\section*{Differential capacitance of a crowded ion gel on a printed P3HT channel}

\subsection*{Problem}

An ion gel gates a printed P3HT film in a model transistor. Two gels, A and B, differ in ion content. Each contains monovalent cations and anions, with bulk number density $c$ \emph{per species}:
\[
c_A=0.1\ \mathrm{nm^{-3}},\qquad c_B=0.3\ \mathrm{nm^{-3}} .
\]
The temperature is $T=300$ K. Both gels have an assumed relative permittivity $\epsilon_r=10$ and an assumed lattice-site edge $a=1$ nm. The film surface is held at $V=0.2$ V relative to the gel bulk.

Useful constants are $k_B/e=0.08617$ mV/K, $\epsilon_0/e=0.05526$ V$^{-1}$\,nm$^{-1}$ and $1\,e\,\mathrm{V^{-1}\,nm^{-2}}=0.1602$ F/m$^2$.

Find (a) the differential capacitance of each gel at zero and at the stated potential, (b) the shape of each capacitance curve, with the position of any side peak, and (c) the hole density that gel A induces at the stated potential.

\textbf{Premises.} The gel fills $z>0$ and is thick enough to have a neutral bulk. Each lattice site, of volume $a^3$, holds one ion or none. The ions interact through the mean potential $\phi(z)$ and through site exclusion. The polymer network enters through $\epsilon=\epsilon_r\epsilon_0$, which is uniform. The film surface is a flat equipotential at $z=0$ that ions do not enter, and its holes form a thin sheet there, with no field behind it.

\subsection*{Step 1: how crowding changes the ion densities}

Write $\psi=e\phi/k_BT$, with $\phi=0$ in the bulk, and define the packing fraction $g=2ca^3$, where $0<g<1$. The mixing entropy of cations, anions and empty sites gives the chemical potentials
\begin{equation}
\mu_\pm=k_BT\ln\frac{c_\pm}{a^{-3}-c_+-c_-}\pm e\phi .
\end{equation}

\textbf{Stop and predict.} In the dilute limit $c_\pm=c\,e^{\mp\psi}$. What must a denominator do to keep $c_++c_-$ below $a^{-3}$?

It must grow with $|\psi|$. Equating each $\mu_\pm$ to its bulk value and solving the two equations gives
\begin{equation}
c_\pm=\frac{c\,e^{\mp\psi}}{1+2g\sinh^2(\psi/2)} .
\end{equation}

\subsection*{Step 2: from charge to field}

Poisson's equation, $\epsilon\phi''=-e(c_+-c_-)$, becomes
\begin{equation}
\psi''=\frac{1}{\lambda_D^2}\,\frac{\sinh\psi}{1+2g\sinh^2(\psi/2)},\qquad
\lambda_D=\sqrt{\frac{\epsilon k_BT}{2e^2c}} .
\end{equation}

\textbf{Stop and predict.} Which multiplier turns both sides into total derivatives?

It is $\psi'$. The derivative of $1+2g\sinh^2(\psi/2)$ with respect to $\psi$ is $g\sinh\psi$, so the right side integrates to a logarithm. With $\psi=\psi'=0$ in the bulk,
\begin{equation}
(\psi')^2=\frac{2}{g\lambda_D^2}\ln\!\left[1+2g\sinh^2(\psi/2)\right].
\end{equation}

Let $u=eV/k_BT$, $s=\sinh^2(u/2)$ and $D=1+2gs$. Gauss's law gives the film charge per area, $\sigma=-\epsilon\phi'(0)$. For $V>0$ the potential falls into the gel, so $\sigma$ is positive:
\begin{equation}
\sigma=C_0\,\frac{k_BT}{e}\sqrt{\frac{2\ln D}{g}},\qquad C_0=\frac{\epsilon}{\lambda_D}. \label{eq:sigma}
\end{equation}

\subsection*{Step 3: differentiate}

The differential capacitance per area is $C=d\sigma/dV$. Using $\sinh u=2\sinh(u/2)\cosh(u/2)$,
\begin{equation}
\boxed{\;\frac{C}{C_0}=\frac{\cosh(u/2)}{1+2gs}\sqrt{\frac{2gs}{\ln(1+2gs)}}\;} \label{eq:C}
\end{equation}
Reversing $V$ reverses $\sigma$, so $C$ is even in $u$. As $u\to0$, $C\to C_0$.

\subsection*{Step 4: put in the numbers}

The thermal voltage is $k_BT/e=25.9$ mV, so $u=7.74$, $\cosh(u/2)=23.9$ and $s=572$. For gel A,
\begin{equation}
\lambda_D=\sqrt{\frac{10\times 0.05526\ \mathrm{V^{-1}nm^{-1}}\times 0.02585\ \mathrm{V}}{2\times 0.1\ \mathrm{nm^{-3}}}}=0.267\ \mathrm{nm},
\end{equation}
\begin{equation}
C_0=\frac{10\times 0.05526\ e\,\mathrm{V^{-1}nm^{-1}}}{0.267\ \mathrm{nm}}
=2.07\ e\,\mathrm{V^{-1}nm^{-2}}=0.331\ \mathrm{F/m^2}.
\end{equation}

\textbf{Stop and predict.} Gel B has more ions. Will it have the larger capacitance at both potentials?

Equation~\eqref{eq:C} gives:

\begin{center}
\begin{tabular}{lcc}
 & Gel A & Gel B\\ \hline
$g=2ca^3$ & 0.200 & 0.600\\
$\lambda_D$ (nm) & 0.267 & 0.154\\
$C_0$ (F/m$^2$) & 0.331 & 0.574\\
$D$ at $V$ & 230 & 687\\
$C/C_0$ at $V$ & 0.676 & 0.357\\
$C$ at $V$ (F/m$^2$) & 0.224 & 0.205
\end{tabular}
\end{center}

Gel B wins at zero potential and loses at 0.2 V. The large-$s$ form of \eqref{eq:C} shows why the order can reverse:
\begin{equation}
C^2\simeq\frac{C_0^2}{2g\ln D}=\frac{\epsilon e^2}{2k_BTa^3\ln D}\qquad(2gs\gg1).
\end{equation}
The ion density has cancelled from the prefactor. It survives in $D$, which is larger for gel B.

\subsection*{Step 5: camel or bell?}

Let $y=2gs$, which rises with $|u|$, and let $L=\ln(1+y)$. Squaring \eqref{eq:C} and taking the logarithmic derivative gives
\begin{equation}
(1+y)\frac{d\ln C^2}{dy}=\frac1R-\frac1L,\qquad
R=\frac{y(y+2g)}{2[(1-g)y+g]} . \label{eq:slope}
\end{equation}
Thus $C$ rises with $|u|$ where $L>R$ and falls where $L<R$. Both vanish at $y=0$, so compare their slopes:
\begin{equation}
\frac{d(R-L)}{dy}=\frac{y\,P(y)}{2(1+y)[(1-g)y+g]^2},
\end{equation}
\begin{equation}
P(y)=(1-g)y^2+[3g-1+2g(1-g)]\,y+2g(3g-1).
\end{equation}

\textbf{Stop and predict.} At which $g$ does the constant term of $P$ change sign?

It does so at $g=1/3$, and this separates two cases.

\begin{itemize}
\item For $1/3\le g<1$, $P>0$ at every $y>0$. Then $R>L$, and $C$ falls steadily on both sides of $u=0$: a bell.
\item For $0<g<1/3$, $P$ starts negative and has one positive root. Hence $R-L$ first falls below zero, then rises without bound and crosses zero once. The curve has a minimum at $u=0$ and one peak on each side: a camel.
\end{itemize}

Gel B is therefore a bell and gel A a camel. For gel A, solving $L=R$ numerically gives $y=0.949$. Then
\begin{equation}
|V_{\rm peak}|=\frac{2k_BT}{e}\,\mathrm{arsinh}\sqrt{\frac{y}{2g}}
=2\times 25.9\ \mathrm{mV}\times 1.22=62.9\ \mathrm{mV},
\end{equation}
where the capacitance is 0.372 F/m$^2$.

The plot below shows the differential capacitance of both gels against the surface potential, with $T=300$ K, $\epsilon_r=10$ and $a=1$ nm held fixed. Gel A has a shallow minimum at zero between its two peaks, while gel B has a single maximum there. Gel B starts higher, but its curve falls faster and drops below that of gel A before $|V|$ reaches 200 mV.

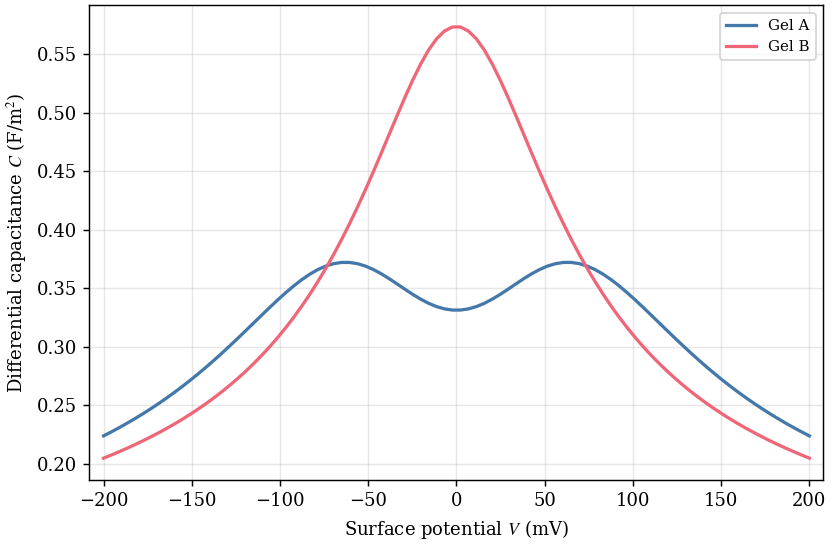

\subsection*{Step 6: count the holes}

\textbf{Stop and predict.} Should you multiply $C$ at the final potential by $V$?

No: $C$ varies along the way, and the charge is its integral over potential. Equation~\eqref{eq:sigma} already contains that integral. For gel A,
\begin{equation}
p=\frac{\sigma}{e}=2.07\ \mathrm{V^{-1}nm^{-2}}\times 0.02585\ \mathrm{V}\times
\sqrt{\frac{2\ln(230)}{0.200}}
=0.394\ \mathrm{nm^{-2}} .
\end{equation}

\subsection*{Answers}

(a) From zero potential to 0.2 V, the capacitance goes from 0.331 to 0.224 F/m$^2$ in gel A, and from 0.574 to 0.205 F/m$^2$ in gel B.

(b) Gel A gives a camel with peaks at $\pm62.9$ mV. Gel B gives a bell centred on zero.

(c) Gel A induces 0.394 holes per nm$^2$. These values belong to the model with its assumed $\epsilon_r$ and $a$.